Charging of a gate oxide through a tungsten plug array

Problem

A dielectric layer is etched back in a nonuniform plasma. Under it lies an array of N = 400 tungsten plugs of diameter D = 200 nm, joined by a buried strap to a square tungsten gate of side L = 500 nm. At time t = 0 the etch uncovers the plug tops, which then lie flush with the dielectric, and the plasma stays on for an overetch time t_e = 20 s. The gate voltage V is measured from the substrate and is zero at t = 0. Three versions of the device have gate oxides of thickness d = 4, 8 and 16 nm. Gate, strap and plugs form one conductor, whose capacitance to the substrate has the assumed constant value C = 20 fF.

The plasma is a model with two zones and steady potentials. Its electrons are Maxwellian, with an assumed temperature Te = 3 V in both zones; Te is expressed in volts, so that eTe is the thermal energy, e being the elementary charge. Its ions are singly charged, have mass M = 40 amu and enter a collisionless sheath at the Bohm speed. The assumed ion current densities are Ji1 = 5 mA/cm² in zone 1 and Ji2 = 4 mA/cm² in zone 2, independent of the potential of the collecting surface. The discharge is assumed to hold the potential of the sheath edge higher in zone 1 than in zone 2 by Δ = 15 V. Every plug top collects the currents of a planar sheath over its geometric area, absorbs the particles that reach it and emits none. The surrounding dielectric conducts no current.

The array lies in zone 1. Other tungsten plugs, also uncovered, make ohmic contact with the substrate; their assumed total areas are S1 = 1 cm² in zone 1 and S2 = 1 cm² in zone 2. The substrate is an equipotential conductor, is insulated from the wafer holder and is taken to be in its steady state from t = 0 on.

The gate oxide is a model insulator with no trapped charge and no interface dipoles. It conducts by Fowler–Nordheim tunnelling of electrons from the substrate, with an assumed barrier height φ = 3.1 eV and an assumed effective mass m = 0.5 mₑ in both substrate and oxide, mₑ being the free electron mass. The substrate has an assumed work function Φs = 4.1 eV and no band bending. For the gate take the compiled work function of polycrystalline tungsten, ΦW = 4.55 eV (Tran 2019). All numerical results are those of this model.

(a) Find the net plasma current density to a plug, and the floating potential in zone 1 relative to the substrate.

(b) Derive the equation for the steady gate voltage. Show that it has one solution, and find its limits for a leaky and for a blocking oxide.

(c) Find the gate voltage, the oxide field and the oxide current density for the three thicknesses, and the sensitivity of the current to the number of plugs.

(d) Find the charging time of a blocking oxide, and the charge per unit area that crosses each oxide during the overetch.

(e) The assumed allowance for this charge is Qmax = 0.5 C/cm². How many plugs may be joined to the gate if the steady current, flowing for the whole overetch, is to stay within the allowance?

Solution

Currents are counted positive when they carry positive charge from the plasma into a plug, or from the gate through the oxide into the substrate. Plasma potentials are measured from the potential just outside the plugs that contact the substrate. All collecting surfaces are tungsten with one work function, so the potential just outside the plugs of the array is V on this same scale.

(a) Plasma current and floating potential

Let n be the density of electrons and of ions at the sheath edge, and Vp the potential there. The ions arrive at the Bohm speed (eTe/M)^(1/2) and carry the current density

Ji = e n (eTe/M)^(1/2).

A surface at V < Vp repels electrons. An electron reaches it if its velocity v toward the surface exceeds v₀, where mₑv₀²/2 = e(Vp − V). The magnitude of the electron current density follows from the Maxwell distribution of v:

Je = e n [mₑ/(2πeTe)]^(1/2) ∫ v exp[−mₑv²/(2eTe)] dv, with v from v₀ to ∞,

Je = e n [eTe/(2πmₑ)]^(1/2) exp[(V − Vp)/Te].

The local floating potential Vf is the value of V at which Je = Ji. Equating the two expressions gives

Vf = Vp − ΛTe, with Λ = (1/2) ln[M/(2πmₑ)]. (1)

Here Λ = 4.68 and ΛTe = 14.04 V. Since Je equals Ji at Vf and varies as exp(V/Te), it can be written Je = Ji exp[(V − Vf)/Te]. The net current density into a plug is therefore

j(V) = Ji {1 − exp[(V − Vf)/Te]}, for V < Vp. (2)

A plug below its floating potential collects positive charge, and a plug above it collects negative charge.

The two zones share Te and M, and hence Λ. By Eq. (1) their floating potentials differ by as much as their sheath-edge potentials: Vf2 = Vf1 − Δ. The plugs that contact the substrate are at V = 0, and the insulated substrate takes no net current in the steady state. Leaving the array out for the moment, we have

S1 Ji1 [1 − exp(−Vf1/Te)] + S2 Ji2 {1 − exp[(Δ − Vf1)/Te]} = 0.

Introduce the total ion current to these plugs, I₀ = S1 Ji1 + S2 Ji2 = 9 mA, and the fractions w1 = S1 Ji1/I₀ = 0.556 and w2 = S2 Ji2/I₀ = 0.444. The balance becomes

1 = exp(−Vf1/Te) [w1 + w2 exp(Δ/Te)],

and its solution is

Vf1 = Te ln[w1 + w2 exp(Δ/Te)]. (3)

Because w1 + w2 = 1, the floating potential vanishes for Δ = 0, even if the two ion current densities differ, and it is positive for Δ > 0. With the data,

Vf1 = 3 V × ln(0.556 + 0.444 × 148) = 12.59 V,

and Vf2 = -2.41 V. The substrate thus lies below the floating potential of zone 1 and above that of zone 2. A current of 4.92 mA enters it in the first zone and leaves it in the second. The sheath edges lie at Vp1 = 26.6 V and Vp2 = 11.6 V. Both are positive, so the substrate plugs repel electrons in both zones, as Eq. (2) requires.

If the array feeds an additional current I into the substrate, the left side of the balance changes from 1 to 1 + I/I₀, and Vf1 falls by Te ln(1 + I/I₀), which is less than Te I/I₀. The current I cannot exceed the ion current to the array, Ji1 NπD²/4 = 6.28 × 10⁻¹⁰ A. The shift is therefore less than 2.1 × 10⁻⁷ V, and we drop it. From here on Ji stands for Ji1 and Vf for Vf1.

(b) The current balance

The antenna ratio A is the collecting area divided by the area of the gate oxide:

A = NπD²/(4L²) = 400 × π × (200 nm)²/[4 × (500 nm)²] = 50.3.

Per unit gate area the plasma supplies the current density G(V) = A j(V). Its ion part is

A Ji = 50.3 × 5 mA/cm² = 0.251 A/cm².

Let Jox(V) be the current density through the oxide, and let c = C/L² = 8.00 × 10⁻⁶ F/cm² be the capacitance per unit gate area. Conservation of charge on the conductor formed by gate, strap and plugs gives

c dV/dt = G(V) − Jox(V). (4)

In the steady state the oxide carries what the plugs collect:

Jox(V) = A Ji {1 − exp[(V − Vf)/Te]}. (5)

For the general properties of Eq. (5) we need Vf > 0 and an oxide current that is continuous, vanishes at V = 0 and does not decrease with V. The function G decreases strictly, so the difference G − Jox does too. At V = 0 this difference is A Ji [1 − exp(−Vf/Te)], which is positive. At V = Vf it is −Jox(Vf), which is negative or zero. There is consequently one root V*, and

0 < V* ≤ Vf.

The root lies below Vp1, within the range of Eq. (2). The right side of Eq. (4) is positive below V* and negative above it. The steady state is therefore stable, and a gate that starts at V = 0 rises toward V* without passing it. We write J* = Jox(V*) for the steady current density. Solving Eq. (5) for the voltage in the exponent gives the equivalent form

V* = Vf + Te ln[1 − J*/(A Ji)]. (6)

Leaky oxide. Let VL be the voltage at which the oxide would carry the whole ion current, Jox(VL) = A Ji, and suppose that VL < Vf. Equation (5) makes J* smaller than A Ji, so V* lies between 0 and VL. Evaluating the decreasing function G at these two voltages brackets the current:

1 − exp[(VL − Vf)/Te] < J*/(A Ji) < 1 − exp(−Vf/Te). (7)

If VL tends to zero, the two bounds meet at J* = A Ji [1 − exp(−Vf/Te)]. If Vf is also several times Te, the exponential is small and J* approaches A Ji. For finite VL, the lower bound brings J* close to A Ji when Vf − VL is several times Te. The plugs then repel nearly all electrons, and the antenna acts as a current source whose strength is proportional to its area.

Blocking oxide. Suppose instead that the ratio η = Jox(Vf)/(A Ji) is less than 1. Since V* ≤ Vf, we have J* ≤ Jox(Vf), and Eq. (6) gives

0 ≤ Vf − V* ≤ −Te ln(1 − η). (8)

For small η the bound is Te η to first order, and V* tends to Vf as η tends to zero. The ion and electron currents then cancel at the plugs, and the antenna acts as a voltage source whose voltage does not depend on its area.

(c) Operating points of the three oxides

With no charge in the oxide and no interface dipoles, the oxide field is uniform. It vanishes when the gate voltage equals the work function difference

V₀ = (ΦW − Φs)/e = 0.45 V.

The field that draws electrons from the substrate toward the gate is therefore E = (V − V₀)/d.

For eEd > φ an electron at the Fermi level of the substrate meets a triangular barrier. We treat the substrate as a free-electron gas at zero temperature, use the WKB transmission probability and omit the image force. Consider an electron whose energy of motion normal to the interface lies ε below the Fermi level. At depth x in the oxide the barrier stands φ + ε − eEx above that energy, and the transmission probability is exp(−K), with

K = (2/ħ) ∫ [2m(φ + ε − eEx)]^(1/2) dx = 4(2m)^(1/2) (φ + ε)^(3/2)/(3ħeE).

The integral runs from x = 0 to the turning point x = (φ + ε)/(eE). To first order in ε,

K = b/E + ε/ε₀, with b = 4(2m)^(1/2) φ^(3/2)/(3ħe) and ε₀ = ħeE/[2(2mφ)^(1/2)].

The free-electron gas sends (4πm/h³) ε dε electrons against unit area of the interface per unit time in the interval dε, where h = 2πħ. Multiply this flux by e exp(−K) and integrate over ε from 0 to ∞. The integral of ε exp(−ε/ε₀) is ε₀², so the current density is (4πem/h³) ε₀² exp(−b/E). This is the Fowler–Nordheim law,

Jox = a E² exp(−b/E), with a = e³/(8πhφ). (9)

The data give a = 4.97 × 10⁻⁷ A/V² and b = 264 MV/cm. We adopt Eq. (9) as the conduction law of the model for V > V₀ and put Jox = 0 for 0 ≤ V ≤ V₀. This law has the properties required in part (b). The condition eEd > φ will be checked at the operating points.

The field needed to carry a given current density J follows by inversion. With z = b/(2E), Eq. (9) reads z exp(z) = (b/2)(a/J)^(1/2). Hence

E(J) = b/(2z), with z = W₀[(b/2)(a/J)^(1/2)], (10)

where W₀ is the principal branch of the Lambert function. To carry the whole ion current A Ji, the oxide needs the field E(A Ji) = 13.4 MV/cm, whatever its thickness.

For the thinnest oxide this field corresponds to

VL = V₀ + 13.4 MV/cm × 4 nm = 5.81 V,

which lies below Vf by 2.26 Te. This oxide is leaky, and Eq. (7) places J*/(A Ji) between 0.896 and 0.985.

For the thickest oxide the full floating potential produces a field of 7.59 MV/cm and a current density Jox(Vf) = 2.3 × 10⁻⁸ A/cm². Thus η = 9.3 × 10⁻⁸. This oxide is blocking, and by Eq. (8) its gate voltage lies within 2.8 × 10⁻⁷ V of Vf.

To find the operating points themselves, insert Eq. (9) into Eq. (5):

a [(V − V₀)/d]² exp[−bd/(V − V₀)] = A Ji {1 − exp[(V − Vf)/Te]}. (11)

The left side increases with V and the right side decreases, so the root can be bracketed between V₀ and Vf and found by bisection. With E* = (V* − V₀)/d the results are:

d (nm) | V* (V) | E* (MV/cm) | J* (A/cm²) | J*/(A Ji)
4 | 5.78 | 13.3 | 0.225 | 0.897
8 | 10.78 | 12.9 | 0.114 | 0.453
16 | 12.59 | 7.59 | 2.3 × 10⁻⁸ | 9.3 × 10⁻⁸

The smallest of the three voltages across the oxide is E*d = 5.33 V. It exceeds φ/e, so the barrier is triangular in every case. The first row lies within the bounds of Eq. (7). In the second row the electrons cancel the fraction 0.547 of the ion current, so that neither Jox = A Ji nor V = Vf can replace the full balance.

The fields in the first two oxides differ by less than a tenth, although one oxide is twice as thick as the other. The reason is the steepness of Eq. (9): its logarithmic slope is d ln Jox/d ln E = 2 + b/E, which equals 21.8 at the first operating point. A small change of field thus accommodates the change of current.

To find the sensitivity to the number of plugs, define the differential conductances per unit gate area of the oxide and of the plasma at the operating point:

g_ox = dJox/dV = J* (2 + b/E*)/(V* − V₀),

g_p = −dG/dV = (A Ji − J*)/Te.

A small change δA of the antenna ratio shifts the gate voltage by δV. To first order Eq. (5) requires g_ox δV = J* δA/A − g_p δV, and the current changes by δJ* = g_ox δV. Eliminating δV gives

s = d ln J*/d ln A = g_ox/(g_ox + g_p). (12)

Both conductances are positive, so 0 < s < 1: the current grows with the number of plugs, but less than in proportion. In order of increasing thickness, s = 0.991, 0.843 and 8.5 × 10⁻⁷. The first value is close to the current-source limit s = 1, and the last is close to the voltage-source limit s = 0.

The plot below shows V*/Vf, J*/(A Ji) and s against the oxide thickness d, with A = 50.3 and Vf = 12.59 V held fixed. A thin oxide carries nearly the whole ion current, with s close to 1 and a gate voltage that rises almost linearly with d, whereas for a thick oxide the voltage levels off at Vf and both the current and s fall toward zero. The antenna changes from a current source to a voltage source around the marked thickness d = 9.1 nm, at which VL = Vf.

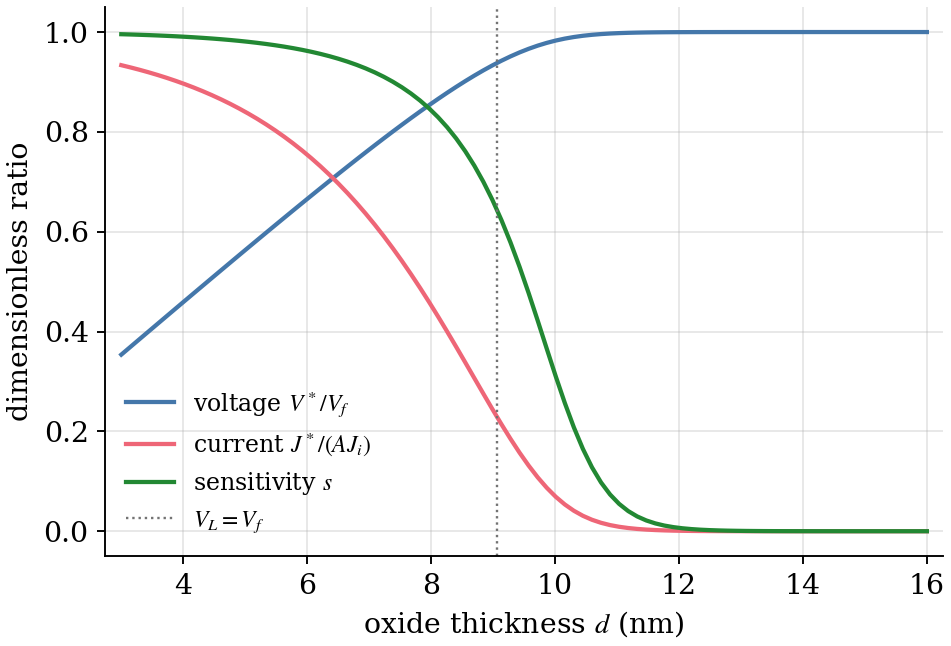

(d) Charging time and transferred charge

For a blocking oxide put Jox = 0 in Eq. (4). The substitution u = exp[(Vf − V)/Te] gives du/dt = −(u/Te) dV/dt and G = A Ji (1 − 1/u). The equation becomes linear:

du/dt = −(u − 1)/τ, with τ = cTe/(A Ji).

The initial value is u = exp(Vf/Te). Solving for u and returning to V, we obtain

V(t) = Vf − Te ln{1 + [exp(Vf/Te) − 1] exp(−t/τ)}. (13)

The time constant is

τ = 8.00 × 10⁻⁶ F/cm² × 3 V/(0.251 A/cm²) = 9.55 × 10⁻⁵ s.

By Eq. (13) the gate comes within a voltage δ of Vf at the time

t_δ = τ ln{[exp(Vf/Te) − 1]/[exp(δ/Te) − 1]}.

For δ = 0.1 V this is 7.23 × 10⁻⁴ s, less than a thousandth of the overetch time.

For a conducting oxide, the transferred charge per unit area Q is the integral of Jox over the overetch. It can be bounded without solving Eq. (4). Since V stays below V*, the oxide current does not exceed J*, and Q ≤ J* t_e. For the same reason G(V) is at least G(V*) = J*. Integrating Eq. (4) from 0 to t_e gives Q = ∫G dt − cV(t_e), in which the integral is at least J* t_e and the last term is at most cV*. Together,

J* t_e − cV* ≤ Q ≤ J* t_e. (14)

For the two thinner oxides cV* is 4.6 × 10⁻⁵ and 8.6 × 10⁻⁵ C/cm², in each case less than a thousandth of J* t_e. To that accuracy,

Q = 0.225 A/cm² × 20 s = 4.51 C/cm² for d = 4 nm,

Q = 0.114 A/cm² × 20 s = 2.27 C/cm² for d = 8 nm.

Both exceed the allowance. For d = 16 nm the upper bound in Eq. (14) gives Q ≤ 4.7 × 10⁻⁷ C/cm², which is within it. The oxide with the highest gate voltage of the three thus passes the least charge.

(e) Largest permitted array

The steady current density must not exceed

Jq = Qmax/t_e = 0.5 C/cm²/(20 s) = 0.0250 A/cm².

By Eq. (14) this condition ensures Q ≤ Qmax, with the charging transient included. Equation (10) gives the corresponding field, Eq = E(Jq) = 12.1 MV/cm, and the gate voltage at the limit is Vq = V₀ + Eq d. The product of this field and the thickness exceeds φ/e for all three oxides.

Since J* increases with A, the largest permitted antenna ratio is the one that puts the operating point at Vq. If Vq < Vf, Eq. (5) gives

Amax = Jq/(Ji {1 − exp[(Vq − Vf)/Te]}). (15)

Each plug contributes πD²/(4L²) = 0.126 to the antenna ratio. The permitted number Nmax is Amax divided by this contribution and rounded down.

For d = 4 nm, Vq = 5.29 V, Amax = 5.48 and Nmax = 43.

For d = 8 nm, Vq = 10.13 V, Amax = 8.93 and Nmax = 71.

Treating the antenna as a pure current source would give A = Jq/Ji = 5 for every thickness. The factor in braces in Eq. (15) is less than 1, so this simpler rule also keeps the charge within the allowance, at the cost of a smaller array.

As Vq approaches Vf from below, the factor in braces tends to zero and Amax grows without bound. This happens at the thickness

d_c = (Vf − V₀)/Eq = 12.14 V/(12.1 MV/cm) = 10.0 nm.

For d ≥ d_c the field stays at or below Eq for any antenna ratio, because V* ≤ Vf. The oxide of thickness 16 nm is in this range, so at the floating potential found in part (a) the charge allowance places no limit on its number of plugs. The two thinner oxides require the array to be cut from 400 plugs to at most 43 and 71, respectively.